# Slowest regrowth near a boron–arsenic crossing in silicon

## Problem

A silicon layer has been amorphised and regrows by solid-phase epitaxy at 575 °C. The crystal front starts in the depth and moves towards the surface. On its way it passes the plane where the arsenic and boron concentrations are equal.

Let $y$ be the distance from this crossing, counted positive towards the surface. The boron profile is flat and the arsenic profile rises exponentially towards the surface:

$$C_\mathrm{B}=\text{const},\qquad C_\mathrm{As}(y)=C_\mathrm{B}\,e^{y/\lambda}.$$

**Given profile data**

- boron concentration $C_\mathrm{B}$ = 5 × 10¹⁷ cm$^{-3}$
- arsenic decay length $\lambda$ = 100 nm
- region considered: from 50 nm below the crossing to 150 nm above it, all of it amorphous at the start

**Assumed model parameters at the anneal temperature**

- intrinsic carrier density $n_i$ = 2.5 × 10¹⁷ cm$^{-3}$
- regrowth velocity of undoped material $v_i$ = 0.4 nm/s
- intrinsic weight of negative defects, relative to neutral ones, $a$ = 0.2
- intrinsic weight of positive defects, relative to neutral ones, $b$ = 0.8

The static dielectric constant is $\varepsilon_r$ = 11.7 (compiled value for 300 K, Ioffe Institute). The model uses it unchanged at the anneal temperature.

**Find**

1. the regrowth velocity as a function of net doping;
2. the minimum velocity, and the net doping and position at which it occurs;
3. the band in which the front is slower than in undoped material, and the time lost there;
4. the shift of the minimum when the front is not locally neutral, but has zero electric field on its crystal side.

## Premises

- The velocity is proportional to the total density of growth defects at the front. Neutral, negative and positive defects contribute equally per defect.
- The defects are in thermal equilibrium, and their levels are fixed relative to the silicon bands.
- Doping acts through the Fermi level alone.
- Both dopants are fully ionised, carriers follow Boltzmann statistics, and the charge of the growth defects is left out of the charge balance.
- In parts 1 to 3 the crystal at the front is locally neutral.

## Solution

### 1. From defect charge to velocity

Let $E_F$ be the Fermi level and $E_i$ its position in undoped material. With Boltzmann statistics,

$$n=n_i e^{(E_F-E_i)/kT},\qquad p=n_i e^{-(E_F-E_i)/kT}.$$

Define $x=n/n_i$. Then $p/n_i=1/x$ and $E_F-E_i=kT\ln x$.

Forming a neutral defect exchanges no electron with the crystal, so its density $D^0$ does not depend on $E_F$. A negative defect has taken one electron from the reservoir at $E_F$, so its density relative to $D^0$ carries the factor $e^{E_F/kT}$. A positive defect has given one up and carries $e^{-E_F/kT}$. Measured from the undoped case, where the ratios are $a$ and $b$, this gives

$$\frac{D^-}{D^0}=a\,x,\qquad \frac{D^+}{D^0}=\frac{b}{x}.$$

The total density is $D^0(1+ax+b/x)$. In undoped material $x=1$, and the total is $D^0(1+a+b)$. The ratio of the two is the velocity ratio:

$$\boxed{\frac{v}{v_i}=\frac{1+ax+b/x}{1+a+b}}$$

The net doping $N=C_\mathrm{As}-C_\mathrm{B}$ fixes $x$. Neutrality requires $n-p=N$, or

$$n_i\left(x-\frac1x\right)=N.$$

This is a quadratic equation in $x$, and its positive root is

$$x=\frac{N}{2n_i}+\sqrt{1+\left(\frac{N}{2n_i}\right)^2}.$$

The separate concentrations have dropped out. Adding equal amounts of boron and arsenic leaves $x$, and with it $v$, unchanged.

### 2. The minimum

The two terms that depend on $x$ can be written with a square:

$$ax+\frac bx=2\sqrt{ab}+\left(\sqrt{ax}-\sqrt{b/x}\right)^2.$$

The square is never negative, and it vanishes at $x=\sqrt{b/a}$. Therefore

$$\boxed{\frac{v_\mathrm{min}}{v_i}=\frac{1+2\sqrt{ab}}{1+a+b}\quad\text{at}\quad x^*=\sqrt{\frac ba}}$$

For the assumed weights:

- $x^*$ = 2
- $v_\mathrm{min}/v_i$ = 0.900
- $v_\mathrm{min}$ = 0.900 × 0.4 nm/s = 0.360 nm/s

The front slows by 10 % at most. In symbols the relative slowdown is

$$1-\frac{v_\mathrm{min}}{v_i}=\frac{(\sqrt b-\sqrt a)^2}{1+a+b}.$$

It comes from the difference between the two weights and vanishes for $a=b$.

The net doping at the minimum follows from neutrality:

$$N^*=n_i\left(\sqrt{\frac ba}-\sqrt{\frac ab}\right)=n_i\,\frac{b-a}{\sqrt{ab}}.$$

With $n_i$ in cm$^{-3}$ this is $N^*$ = 3.75 × 10¹⁷ cm$^{-3}$. It is positive because $b>a$, so the minimum lies on the arsenic side.

For the position, insert the profiles, $N=C_\mathrm{B}(e^{y/\lambda}-1)$, and solve for $y$:

$$y=\lambda\ln\left(1+\frac{N}{C_\mathrm{B}}\right).$$

The minimum is at $y^*$ = 56.0 nm. At the crossing itself $N=0$ and $x=1$, so the velocity there equals $v_i$. Full compensation restores the undoped velocity; the slowest growth needs a net donor concentration.

### 3. The slow band and the lost time

Subtract 1 from the velocity ratio and factor the numerator:

$$\frac{v}{v_i}-1=\frac{(x-1)(ax-b)}{x\,(1+a+b)}.$$

For $b>a$ this is negative when $1<x<b/a$. The slow band begins at the crossing and ends at $x_e=b/a$ = 4. There the net doping is

$$N_e=n_i\left(\frac ba-\frac ab\right),$$

which gives $N_e$ = 9.38 × 10¹⁷ cm$^{-3}$ and the position $y_e$ = 106 nm.

On an energy scale the minimum sits in the middle of the band, because $\ln x^*=\tfrac12\ln(b/a)$. With $T$ = (575 + 273.15) K = 848.15 K, the Fermi level lies $kT\ln x^*$ = 50.7 meV above $E_i$ at the minimum and 101 meV above it at the end of the band.

The front drops below the undoped velocity only after it has passed the crossing, is slowest at $y^*$ = 56.0 nm, and regains $v_i$ at $y_e$ = 106 nm. The curve shows $v$ against $y$ for a locally neutral front, with $C_\mathrm{B}$ = 5 × 10¹⁷ cm$^{-3}$, $\lambda$ = 100 nm, $n_i$ = 2.5 × 10¹⁷ cm$^{-3}$, $v_i$ = 0.4 nm/s, $a$ = 0.2 and $b$ = 0.8 held fixed.

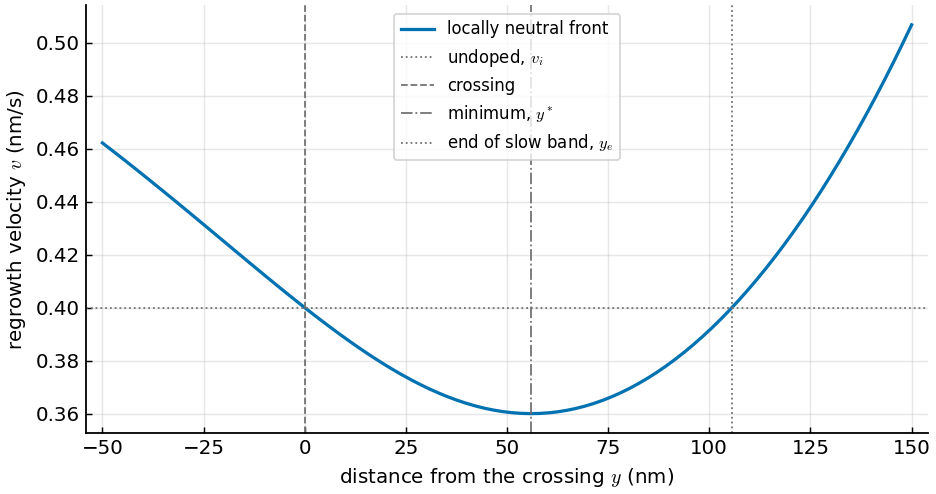

The velocity along the path is:

| Place | $y$ (nm) | $N$ (cm$^{-3}$) | $x$ | $v/v_i$ | $v$ (nm/s) |
|---|---:|---:|---:|---:|---:|
| boron side | −50 | −1.97 × 10¹⁷ | 0.681 | 1.16 | 0.462 |
| crossing | 0 | 0 | 1 | 1 | 0.4 |
| minimum | 56.0 | 3.75 × 10¹⁷ | 2 | 0.900 | 0.360 |
| end of slow band | 106 | 9.38 × 10¹⁷ | 4 | 1 | 0.4 |
| arsenic side | 150 | 1.74 × 10¹⁸ | 7.10 | 1.27 | 0.507 |

The time through the band is the integral of $dy/v$. With $\eta=y/\lambda$,

$$t=\frac{\lambda}{v_i}\int_0^{y_e/\lambda}\frac{1+a+b}{1+a\,x(\eta)+b/x(\eta)}\,d\eta.$$

The prefactor $\lambda/v_i$ has the unit nm/(nm/s) = s and equals 250 s. The integral, evaluated numerically, is 1.13. Hence:

- time through the slow band: $t$ = 283 s
- time for the same distance at $v_i$: $y_e/v_i$ = 264 s
- time lost: 18.8 s

### 4. A front with zero field

Now drop local neutrality at the front. Let the crystal fill $y<Y$, and let the electric field vanish on its side of the front at $y=Y$. Write $u=(E_F-E_i)/kT=\ln x$. Poisson's equation in the crystal reads

$$\frac{d^2u}{dy^2}=\frac{q^2}{\varepsilon_r\varepsilon_0kT}\,(n-p-N).$$

Let $u_0(y)$ be the neutral solution, and set $u=u_0+\delta$. To first order in $\delta$, the bracket becomes $(n+p)\,\delta$. Replace $u_0$ near the front by its tangent with slope $g$, and hold $n+p$ at its local value. Then

$$\frac{d^2\delta}{dy^2}=\frac{\delta}{\ell^2},\qquad \ell=\sqrt{\frac{\varepsilon_r\varepsilon_0kT}{q^2(n+p)}}.$$

The correction must decay into the crystal, and zero field at the front requires $\delta'(Y)=-g$. Both conditions are met by

$$\delta(y)=-g\ell\,e^{(y-Y)/\ell},\qquad u(Y)=u_0(Y)-g\ell=u_0(Y-\ell).$$

The front therefore has the Fermi level that the neutral solution has a distance $\ell$ behind it. It reaches $x^*$ later, at $Y^*=y^*+\ell$.

At the minimum $n+p=n_i(x^*+1/x^*)$ = 6.25 × 10¹⁷ cm$^{-3}$. This gives $\ell$ = 8.70 nm and moves the minimum to $Y^*$ = 64.7 nm.

To check the linearisation, differentiate the neutrality condition:

$$g=\frac{C_\mathrm{B}+N^*}{\lambda\,(n+p)}.$$

This slope is 0.0140 nm$^{-1}$, so the correction at the front has the magnitude $g\ell$ = 0.122. The first term dropped from the expansion of $e^{\delta}$ is $\delta^2/2$ = 0.00741.

The minimum velocity itself does not change. The inequality of part 2 holds for every positive $x$, whatever charge balance produced it. As long as $x$ at the front passes through $\sqrt{b/a}$, the lowest velocity remains 0.360 nm/s.

## Answer

Within the model, the front slows to 0.360 nm/s, which is 0.900 of the undoped velocity. With local neutrality this happens 56.0 nm on the arsenic side of the crossing, at a net donor concentration of 3.75 × 10¹⁷ cm$^{-3}$. The slow band is 106 nm wide and costs 18.8 s. With zero field at the front, the minimum moves a further 8.70 nm towards the surface and keeps its value.